\section*{Cusp depth and late smoothing of a periodic ripple}

\subsection*{Statement}

The sidewall of a solid carries the ripple
\begin{equation}
h_0(x)=A\cos kx,\qquad k=\frac{2\pi}{\lambda},\qquad A>0 .
\label{ripple}
\end{equation}
Here $x$ runs along the wall and $y$ points out of the solid, which fills $y\le h_0(x)$. Crests are thus bulges of the solid. Isotropic removal to depth $D$ leaves a surface $h_D(x)$ with peak-to-valley height $P(D)=\max h_D-\min h_D$. Define the cusp depth
\begin{equation}
D_c=\frac{1}{Ak^2}=\frac{1}{A}\left(\frac{\lambda}{2\pi}\right)^2 .
\label{dc}
\end{equation}
\begin{enumerate}
\item For $0<D\le D_c$ the height keeps its initial value, $P(D)=P(0)$. The radius of curvature at the crest is $D_c-D$ and vanishes at $D=D_c$.
\item For $D>D_c$ each crest is a corner, and $P(D)$ decreases strictly with $D$.
\item For $D\to\infty$ at fixed $A$ and $\lambda$,
\begin{equation}
P(D)\simeq\frac{\lambda^2}{8D},
\label{late}
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1. The amplitude $A$ drops out of this limit.
\end{enumerate}

\subsection*{Premises}

\begin{enumerate}
\item The surface recedes along its normal at a speed $v$ that is the same at every point, for every orientation and at every time. After a time $t$ the depth is $D=vt$.
\item The ripple is uniform through the thickness of the layer, and the top and bottom faces are protected. The problem is then two-dimensional.
\item The solid is wide enough that removal from its opposite side does not reach the region considered.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the surface after removal.}
By Huygens' principle for a uniform speed, the front reaches a point of the solid at the time $d/v$, where $d$ is the distance from that point to the initial gas region $y>h_0(x)$. The point $(x,y)$ therefore remains if the open disc of radius $D$ around it contains no gas point. In the column at $x+s$, with $|s|<D$, the disc extends up to $y+\sqrt{D^2-s^2}$. The condition is $y+\sqrt{D^2-s^2}\le h_0(x+s)$ for all such $s$, and by continuity also for $|s|=D$. The highest remaining point is
\begin{equation}
h_D(x)=\min_{|s|\le D}\left[h_0(x+s)-\sqrt{D^2-s^2}\right].
\label{erosion}
\end{equation}

\paragraph{Step 2: valley and peak.}
Since $h_0\ge-A$ and $\sqrt{D^2-s^2}\le D$, equation \eqref{erosion} gives $h_D\ge-A-D$. At $x=\lambda/2$ the choice $s=0$ attains this bound, so $\min h_D=-A-D$.

The maximum lies at $x=0$. To see this, let $s_*$ be a minimiser in \eqref{erosion} at $x=0$. By symmetry take $s_*\ge0$. Also $s_*\le\lambda/2$, because a larger $s$ gives a larger bracket than $s=\lambda/2$, where $h_0$ has its lowest value. By symmetry and periodicity it suffices to consider $0\le x\le\lambda/2$.
\begin{itemize}
\item If $x+s_*\le\lambda/2$, use $s=s_*$ at $x$. As $h_0$ falls from $0$ to $\lambda/2$, $h_0(x+s_*)\le h_0(s_*)$.
\item If $x+s_*>\lambda/2$, use $s=\lambda/2-x$, which is smaller than $s_*$. Then $h_0(x+s)=-A$ and $-\sqrt{D^2-s^2}\le-\sqrt{D^2-s_*^2}$.
\end{itemize}
In both cases $h_D(x)\le h_D(0)$. Subtracting the valley from the peak gives
\begin{equation}
P(D)=\min_{0\le s\le \min(D,\lambda/2)}\Phi_D(s),\qquad
\Phi_D(s)=A(1+\cos ks)+D-\sqrt{D^2-s^2}.
\label{height}
\end{equation}

\paragraph{Step 3: constant height up to $D_c$.}
Two elementary inequalities are needed:
\begin{equation}
1-\cos ks\le\frac{(ks)^2}{2},\qquad
D-\sqrt{D^2-s^2}=\frac{s^2}{D+\sqrt{D^2-s^2}}\ge\frac{s^2}{2D}.
\label{ineq}
\end{equation}
They yield
\begin{equation}
\Phi_D(s)-\Phi_D(0)\ge\frac{s^2}{2}\left(\frac1D-\frac1{D_c}\right).
\label{early}
\end{equation}
For $D\le D_c$ the right side is not negative, and $\Phi_D(0)=h_0(0)-h_0(\lambda/2)=P(0)$. Hence $P(D)=P(0)$. The first inequality in \eqref{ineq} is strict for $s\ne0$, so $s=0$ is the unique minimiser, also at $D=D_c$.

\paragraph{Step 4: shape of the crest up to $D_c$.}
Near $x=0$ the minimisers in \eqref{erosion} stay near $s=0$ by continuity. Write $a=x+s$ for the point of the initial surface that determines $h_D(x)$. Setting the derivative of the bracket with respect to $s$ to zero gives
\begin{equation}
h_0'(a)+\frac{a-x}{\sqrt{D^2-(a-x)^2}}=0
\quad\Longrightarrow\quad
x=a+\frac{D\,h_0'(a)}{\sqrt{1+h_0'(a)^2}} .
\label{ray}
\end{equation}
Differentiating the minimum with respect to $x$ at fixed $a$ gives the slope $h_D'(x)=-(a-x)/\sqrt{D^2-(a-x)^2}=h_0'(a)$. With $h_0'(0)=0$ and $h_0''(0)=-Ak^2=-1/D_c$, the curvature at the crest for $D<D_c$ is
\begin{equation}
h_D''(0)=\frac{h_0''(0)}{1+D\,h_0''(0)}=-\frac{1}{D_c-D}.
\label{curv}
\end{equation}
The slope at the crest is zero, so the radius of curvature is $D_c-D$. At $D=D_c$ the linear term of \eqref{ray} cancels, and expansion to third order gives
\begin{equation}
x=\left(\frac{k^2}{6}+\frac{1}{2D_c^2}\right)a^3+O(a^5),\qquad
h_D'(x)=-\frac{a}{D_c}+O(a^3).
\label{cubic}
\end{equation}
The slope thus varies as $x^{1/3}$. It is continuous and zero at the crest, while the curvature diverges. This singular point defines the cusp depth. This proves the first part of the statement.

\paragraph{Step 5: corner and falling height beyond $D_c$.}
Let $D>D_c$. Then $\Phi_D'(0)=0$ and $\Phi_D''(0)=1/D-1/D_c<0$, so $s=0$ is a local maximum and $P(D)<P(0)$. The upper end of the interval is no minimum either. For $D>\lambda/2$ the derivative there is positive, and for $D\le\lambda/2$ it tends to $+\infty$ as $s\to D$. The minimum therefore lies inside the interval, where $\Phi_D'(s)=0$:
\begin{equation}
\frac{s}{\sqrt{D^2-s^2}}=Ak\sin ks
\quad\Longleftrightarrow\quad
D^2=s^2+\left(\frac{s}{Ak\sin ks}\right)^2 .
\label{stationary}
\end{equation}
The function $\theta/\sin\theta$ increases on $(0,\pi)$: its derivative has the sign of $\sin\theta-\theta\cos\theta$, which vanishes at $\theta=0$ and has the positive derivative $\theta\sin\theta$. The right side of \eqref{stationary} thus rises strictly from $D_c^2$ at $s\to0$ to infinity at $s\to\lambda/2$. There is one solution $s_D$, and
\begin{equation}
P(D)=A(1+\cos ks_D)+D-\sqrt{D^2-s_D^2}.
\label{full}
\end{equation}

At fixed $s>0$, $\partial\Phi_D/\partial D=1-D/\sqrt{D^2-s^2}<0$. For $D'>D>D_c$ it follows that $P(D')\le\Phi_{D'}(s_D)<\Phi_D(s_D)=P(D)$, so the height decreases strictly.

At $x=0$ there are two minimisers, $s=\pm s_D$. Near $x=0$ the surface is the lower of the two branches that start from them. Their slopes at $x=0$ are $\mp\sigma$, with
\begin{equation}
\sigma=\frac{s_D}{\sqrt{D^2-s_D^2}}=Ak\sin ks_D .
\label{slope}
\end{equation}
The lower branch has slope $-\sigma$ on the right and $+\sigma$ on the left. The crest is a corner with the angle $\pi-2\arctan\sigma$ inside the solid. This proves the second part.

\paragraph{Step 6: late smoothing.}
Let $D\ge\lambda/2$. The choice $s=\lambda/2$ in \eqref{height} gives the upper bound
\begin{equation}
P(D)\le D-\sqrt{D^2-\frac{\lambda^2}{4}} .
\label{upper}
\end{equation}
For a lower bound put $s=\lambda/2-u$ with $0\le u\le\lambda/2$. Then $1+\cos ks=1-\cos ku=2\sin^2(ku/2)$. On this interval $\sin(ku/2)\ge ku/\pi$, because the sine is concave between $0$ and $\pi/2$. With the second inequality of \eqref{ineq},
\begin{equation}
P(D)\ge\min_u\left[p\,u^2+q\left(\frac{\lambda}{2}-u\right)^2\right],\qquad
p=\frac{2Ak^2}{\pi^2},\quad q=\frac{1}{2D}.
\label{quadratic}
\end{equation}
The minimum lies at $u=q\lambda/[2(p+q)]$ and has the value $(\lambda^2/4)\,pq/(p+q)=(\lambda^2/4)/(1/p+1/q)$. Inserting $1/p=\pi^2D_c/2$ and $1/q=2D$ gives
\begin{equation}
\frac{\lambda^2}{8\left(D+\pi^2D_c/4\right)}\le P(D)\le\frac{\lambda^2/4}{D+\sqrt{D^2-\lambda^2/4}} ,
\label{bounds}
\end{equation}
where the right side is \eqref{upper} in another form. Divided by $\lambda^2/(8D)$, both bounds tend to 1 when $D/D_c\to\infty$ and $D/\lambda\to\infty$. This proves \eqref{late}. $\blacksquare$

\paragraph{Consequence: a sufficient depth.}
Let a target height $P_t\le\lambda/2$ be prescribed. Setting the right side of \eqref{upper} equal to $P_t$ and solving for $D$ gives
\begin{equation}
D_t=\frac{\lambda^2}{8P_t}+\frac{P_t}{2}.
\label{target}
\end{equation}
Removal to $D_t$ brings the height to $P_t$ or below for every amplitude $A$, since \eqref{upper} does not contain $A$.

\subsection*{Illustration: a waveguide sidewall in HF vapour}

A model silica waveguide has a mean width of 6000~nm. HF vapour removes its sidewalls under the premises above. The ripple has the prescribed amplitude $A=10$~nm and wavelength $\lambda=200$~nm, so its initial height is 20~nm. Equation \eqref{dc} gives the cusp depth
\begin{equation}
D_c=101~\mathrm{nm}.
\end{equation}

At $D=50$~nm, below the cusp depth, the height is still 20~nm, while the crest radius has shrunk from 101~nm to 51.3~nm. For two depths beyond $D_c$, solving \eqref{stationary} and inserting $s_D$ in \eqref{full} and \eqref{slope} gives:

\begin{center}
\begin{tabular}{lcc}
\hline
Removal depth $D$ (nm) & 200 & 1000\\
Launch distance $s_D$ (nm) & 58.2 & 90.6\\
Height $P(D)$ from \eqref{full} (nm) & 16.1 & 4.55\\
Late formula $\lambda^2/(8D)$ (nm) & 25 & 5\\
Corner angle in the solid (degrees) & 146.2 & 169.6\\
\hline
\end{tabular}
\end{center}

At $D=1000$~nm the late formula lies 10\% above the height from \eqref{full}. The bounds \eqref{bounds} enclose that height between 4~nm and 5.01~nm.

The plot below shows the height $P(D)$ at the fixed wavelength $\lambda=200$~nm for the amplitude $A=10$~nm and for half that amplitude, together with the late formula. Each height stays constant up to its own cusp depth, marked by a vertical line, and then falls. At large depth the two curves draw together and approach the late formula from below, so the initial amplitude is gradually forgotten.

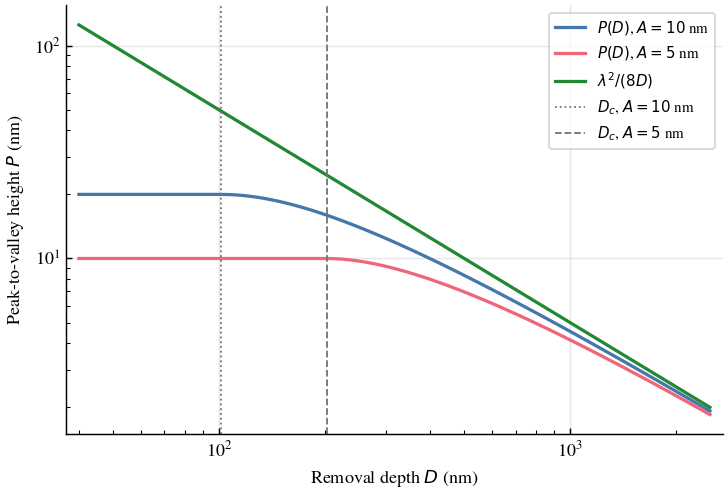

For a target height $P_t=4$~nm, equation \eqref{target} gives the sufficient depth $D_t=1252$~nm. By Step 2 the valleys of each sidewall then lie at the distance $D_t+A$ inside its initial mean plane $y=0$, and the crests rise at most $P_t$ above the valleys. After removal from both sides the width therefore lies everywhere between $w-2(D_t+A)=3476$~nm and $w-2(D_t+A-P_t)=3484$~nm, where $w$ is the initial mean width. The initial width exceeds $2(D_t+A)$, so the third premise holds at all depths used here.